\section*{Aluminium spike depth from silicon dissolution: a wrong attempt and its repair}

\subsection*{Model and data}

A wide Al bus of width $w$ and thickness $h$ ends on a small contact to silicon. The contact is a short strip across the full width, $-\ell<x<0$, of area $A_c=w\ell$. The bus leaves on one side and fills $x>0$. During an isothermal anneal of duration $t$, Si dissolves in the metal and leaves pits, which the metal fills as spikes. Their mouths have total area $A_s\le A_c$. The mean depth $\bar z$ is the volume of Si removed, divided by $A_s$.

Premises:
\begin{itemize}
\item The metal starts free of Si. For $t>0$ the metal over the contact is saturated through its thickness, with $C_s$ Si atoms per unit volume.
\item The bus is semi-infinite. Si diffuses in it with constant diffusivity $D$, does not precipitate, and crosses no outer face of the metal other than the contact.
\item $w$, $h$ and $A_s$ are fixed. Metal inside the pits is not counted as solvent.
\item The metal is a substitutional solution with a fixed number $N_M$ of sites per unit volume. The substrate has $N_{\mathrm{Si}}$ atoms per unit volume.
\end{itemize}
Convention: the solubility $S$ is a mass fraction, the mass of Si per mass of saturated metal (Al plus Si).

Given: $w=10\,\mu\mathrm{m}$, $\ell=1\,\mu\mathrm{m}$, $h=0.5\,\mu\mathrm{m}$, $t=1800\,\mathrm{s}$, a junction at depth $z_j=0.65\,\mu\mathrm{m}$, and atomic masses $m_{\mathrm{Al}}=26.98\,\mathrm{amu}$, $m_{\mathrm{Si}}=28.09\,\mathrm{amu}$.

Assumed: $S=0.5\,\%$ by weight and $D=1\,\mu\mathrm{m}^2/\mathrm{s}$ at the anneal temperature, $N_M=60\,\mathrm{nm}^{-3}$, $N_{\mathrm{Si}}=50\,\mathrm{nm}^{-3}$, $A_s=2\,\mu\mathrm{m}^2$. All numerical results are those of this model.

A unit mass of saturated metal contains $S/m_{\mathrm{Si}}+(1-S)/m_{\mathrm{Al}}$ atoms. The mass densities of saturated metal and substrate are therefore
\begin{equation}
\rho_{\mathrm{sat}}=\frac{N_M}{S/m_{\mathrm{Si}}+(1-S)/m_{\mathrm{Al}}},
\qquad
\rho_{\mathrm{Si}}=N_{\mathrm{Si}}m_{\mathrm{Si}},
\label{eq:rho}
\end{equation}
here $2.69\,\mathrm{g/cm^3}$ and $2.33\,\mathrm{g/cm^3}$.

\subsection*{The attempt (wrong)}

This attempt contains one faulty line, and its answer is wrong.

Step 1. With its entrance held at $C_s$, the bus has the Si concentration
\begin{equation}
C(x,t)=C_s\,\mathrm{erfc}\!\left(\frac{x}{2\sqrt{Dt}}\right).
\label{eq:profile}
\end{equation}
Step 2. This profile holds as much Si as a saturated length $L=2\sqrt{Dt/\pi}=47.9\,\mu\mathrm{m}$. Adding the metal over the contact gives the equivalent saturated volume
\begin{equation}
V_{\mathrm{eq}}=h\left[A_c+2w\sqrt{Dt/\pi}\right]=244\,\mu\mathrm{m}^3.
\label{eq:veq}
\end{equation}
Step 3. Take the fraction $S$ of this volume as the volume of Si removed:
\begin{equation}
V_{\mathrm{wrong}}=S\,V_{\mathrm{eq}}=1.22\,\mu\mathrm{m}^3
\qquad\text{(wrong)}.
\label{eq:fault}
\end{equation}
Step 4. Divide by the spike area:
\begin{equation}
\bar z_{\mathrm{wrong}}=\frac{S\,h}{A_s}\left[A_c+2w\sqrt{Dt/\pi}\right]=0.611\,\mu\mathrm{m}
\qquad\text{(wrong)}.
\label{eq:zwrong}
\end{equation}
Wrong conclusion: the mean depth stops short of the junction.

\subsection*{The symptom}

$S$ is dimensionless, so a check of units passes. A mass balance fails. According to \eqref{eq:zwrong}, the substrate has lost the mass
\begin{equation}
M_{\mathrm{lost}}=\rho_{\mathrm{Si}}A_s\bar z_{\mathrm{wrong}}=2.85 \times 10^{-12}\,\mathrm{g}.
\end{equation}
By the definition of $S$, the metal holds the Si mass
\begin{equation}
M_{\mathrm{held}}=S\rho_{\mathrm{sat}}V_{\mathrm{eq}}=3.29 \times 10^{-12}\,\mathrm{g}.
\label{eq:held}
\end{equation}
The metal holds more Si than its sole source has given up: silicon is not conserved.

A second sign: \eqref{eq:zwrong} does not contain the density of the substrate. At fixed uptake by the metal, halving $N_{\mathrm{Si}}$ must double the pit volume, yet \eqref{eq:zwrong} stays unchanged.

\subsection*{The faulty line}

The fault is \eqref{eq:fault}. It uses a ratio of masses as a ratio of volumes. The dissolved mass \eqref{eq:held} came from a substrate of density $\rho_{\mathrm{Si}}$, where it occupied
\begin{equation}
V_{\mathrm{Si}}=\frac{M_{\mathrm{held}}}{\rho_{\mathrm{Si}}}=\phi\,V_{\mathrm{eq}},
\qquad
\phi=S\,\frac{\rho_{\mathrm{sat}}}{\rho_{\mathrm{Si}}}.
\label{eq:phi}
\end{equation}
Here $\phi$ is the volume of substrate consumed per volume of saturated metal. Putting $S$ for $\phi$ amounts to setting the two densities equal, against \eqref{eq:rho} with the model's data.

\subsection*{The mended derivation}

\paragraph{Transport.} The entrance is saturated over its whole cross-section and the faces of the bus pass no flux, so the problem is one-dimensional:
\begin{equation}
\frac{\partial C}{\partial t}=D\frac{\partial^2C}{\partial x^2},
\qquad C(0,t)=C_s,\qquad C(x,0)=0,\qquad C(\infty,t)=0.
\end{equation}
Substitution shows that \eqref{eq:profile} solves it. With $u=x/(2\sqrt{Dt})$, and since $u\,\mathrm{erfc}\,u-e^{-u^2}/\sqrt{\pi}$ is an antiderivative of $\mathrm{erfc}\,u$,
\begin{equation}
\int_0^\infty C\,dx=2C_s\sqrt{Dt}\int_0^\infty\mathrm{erfc}\,u\,du=2C_s\sqrt{\frac{Dt}{\pi}}.
\end{equation}
Check: the entrance flux is $-D\,\partial C/\partial x|_{x=0}=C_s\sqrt{D/(\pi t)}$, and its time integral is the same amount. Steps 1 and 2 stand.

\paragraph{Atom balance.} The metal over the contact holds $C_shA_c$ atoms of Si, and the bus holds $2C_shw\sqrt{Dt/\pi}$. The pits have supplied $N_{\mathrm{Si}}A_s\bar z$. Equating supply and content,
\begin{equation}
\boxed{\;\bar z=\frac{C_s}{N_{\mathrm{Si}}}\,\frac{h\left[A_c+2w\sqrt{Dt/\pi}\right]}{A_s}\;}
\label{eq:z}
\end{equation}
under the four premises listed.

\paragraph{Conversion.} First turn the mass fraction into the atomic fraction $X$, then into a number density:
\begin{equation}
X=\frac{S\,m_{\mathrm{Al}}}{S\,m_{\mathrm{Al}}+(1-S)\,m_{\mathrm{Si}}},
\qquad C_s=XN_M.
\end{equation}
With \eqref{eq:rho},
\begin{equation}
\frac{C_s}{N_{\mathrm{Si}}}=X\,\frac{N_M}{N_{\mathrm{Si}}}=S\,\frac{\rho_{\mathrm{sat}}}{\rho_{\mathrm{Si}}}=\phi,
\end{equation}
so the atom balance agrees with the mass balance \eqref{eq:phi}. The model gives $X=0.480\,\%$, $C_s=0.288\,\mathrm{nm}^{-3}$ and $\phi=0.576\,\%$. Hence
\begin{equation}
V_{\mathrm{Si}}=1.41\,\mu\mathrm{m}^3,
\qquad
\bar z=0.704\,\mu\mathrm{m}.
\end{equation}
The mass removed, $\rho_{\mathrm{Si}}A_s\bar z$, now equals $M_{\mathrm{held}}$.

\subsection*{Size of the error}

\paragraph{Depth.} Divide \eqref{eq:z} by \eqref{eq:zwrong}:
\begin{equation}
r\equiv\frac{\bar z}{\bar z_{\mathrm{wrong}}}=\frac{\rho_{\mathrm{sat}}}{\rho_{\mathrm{Si}}}=\frac{X}{S}\,\frac{N_M}{N_{\mathrm{Si}}}=1.153.
\label{eq:r}
\end{equation}
The attempt falls short by the fraction $1-1/r=13.3\,\%$ of the correct depth, independent of $w$, $h$, $A_c$, $A_s$, $D$ and $t$.

The two factors in \eqref{eq:r} pull in opposite directions: $X/S=0.961$ and $N_M/N_{\mathrm{Si}}=1.20$. Stopping halfway, with $X$ used as the volume fraction, gives $0.587\,\mu\mathrm{m}$, further from the correct depth than the attempt.

The absolute error is $(\phi-S)V_{\mathrm{eq}}/A_s$. At $t=1800\,\mathrm{s}$ the bus holds $98.0\,\%$ of the dissolved Si and accounts for the same share of this error. Its part grows as $\sqrt t$:
\begin{center}
\begin{tabular}{cccc}
\hline
$t$ (s) & $\bar z_{\mathrm{wrong}}$ ($\mu$m) & $\bar z$ ($\mu$m) & shortfall (nm)\\
\hline
$450$ & $0.312$ & $0.359$ & $48$\\
$1800$ & $0.611$ & $0.704$ & $93$\\
$7200$ & $1.209$ & $1.394$ & $185$\\
\hline
\end{tabular}
\end{center}

\paragraph{Junction.} At $t=1800\,\mathrm{s}$, $\bar z_{\mathrm{wrong}}<z_j<\bar z$: the mean depth exceeds the junction depth. The slip hides this.

\paragraph{Anneal time.} Set $\bar z=z_j$ in \eqref{eq:z} and write $B=z_jA_s/(\phi h)$. For $B>A_c$ the mean depth reaches the junction at
\begin{equation}
t_j=\frac{\pi}{D}\left(\frac{B-A_c}{2w}\right)^2=1530\,\mathrm{s}.
\end{equation}
The slip replaces $B$ by $rB$ and gives $t_{j,\mathrm{wrong}}=2040\,\mathrm{s}$. Since $rB-A_c>r(B-A_c)$ for $r>1$,
\begin{equation}
\frac{t_{j,\mathrm{wrong}}}{t_j}=\left(\frac{rB-A_c}{B-A_c}\right)^2>r^2.
\end{equation}
For this bus, a depth underestimated by $13.3\,\%$ becomes a time to the junction overestimated by $33.7\,\%$.

The correct mean depth crosses the junction at $t_j=1530\,\mathrm{s}$ and the wrong one only at $2040\,\mathrm{s}$: both curves flatten with time, so a modest gap in depth opens a wider relative gap in time. The curves are \eqref{eq:z} and \eqref{eq:zwrong} against the anneal time, with $S=0.5\,\%$, $D=1\,\mu\mathrm{m}^2/\mathrm{s}$, $A_s=2\,\mu\mathrm{m}^2$ and the other data held fixed. For any anneal that ends between the two vertical lines, the mean depth has passed $z_j=0.65\,\mu\mathrm{m}$ while the attempt says that it has not.

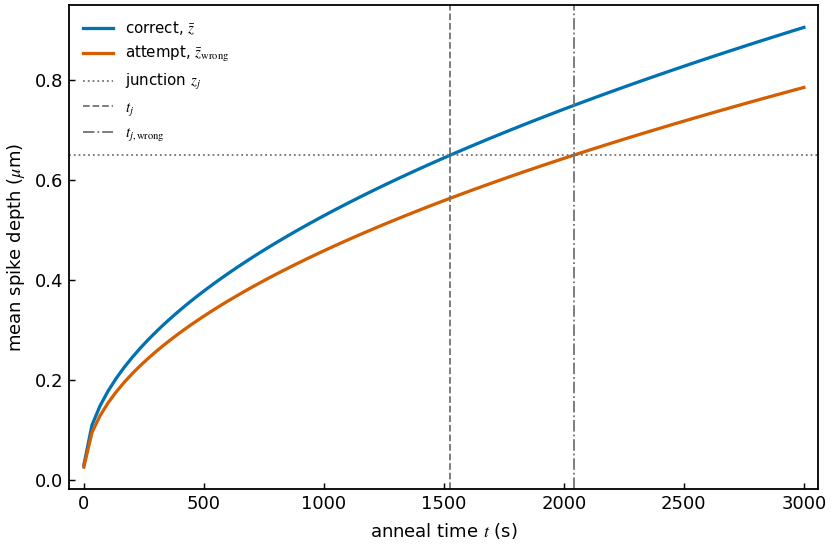

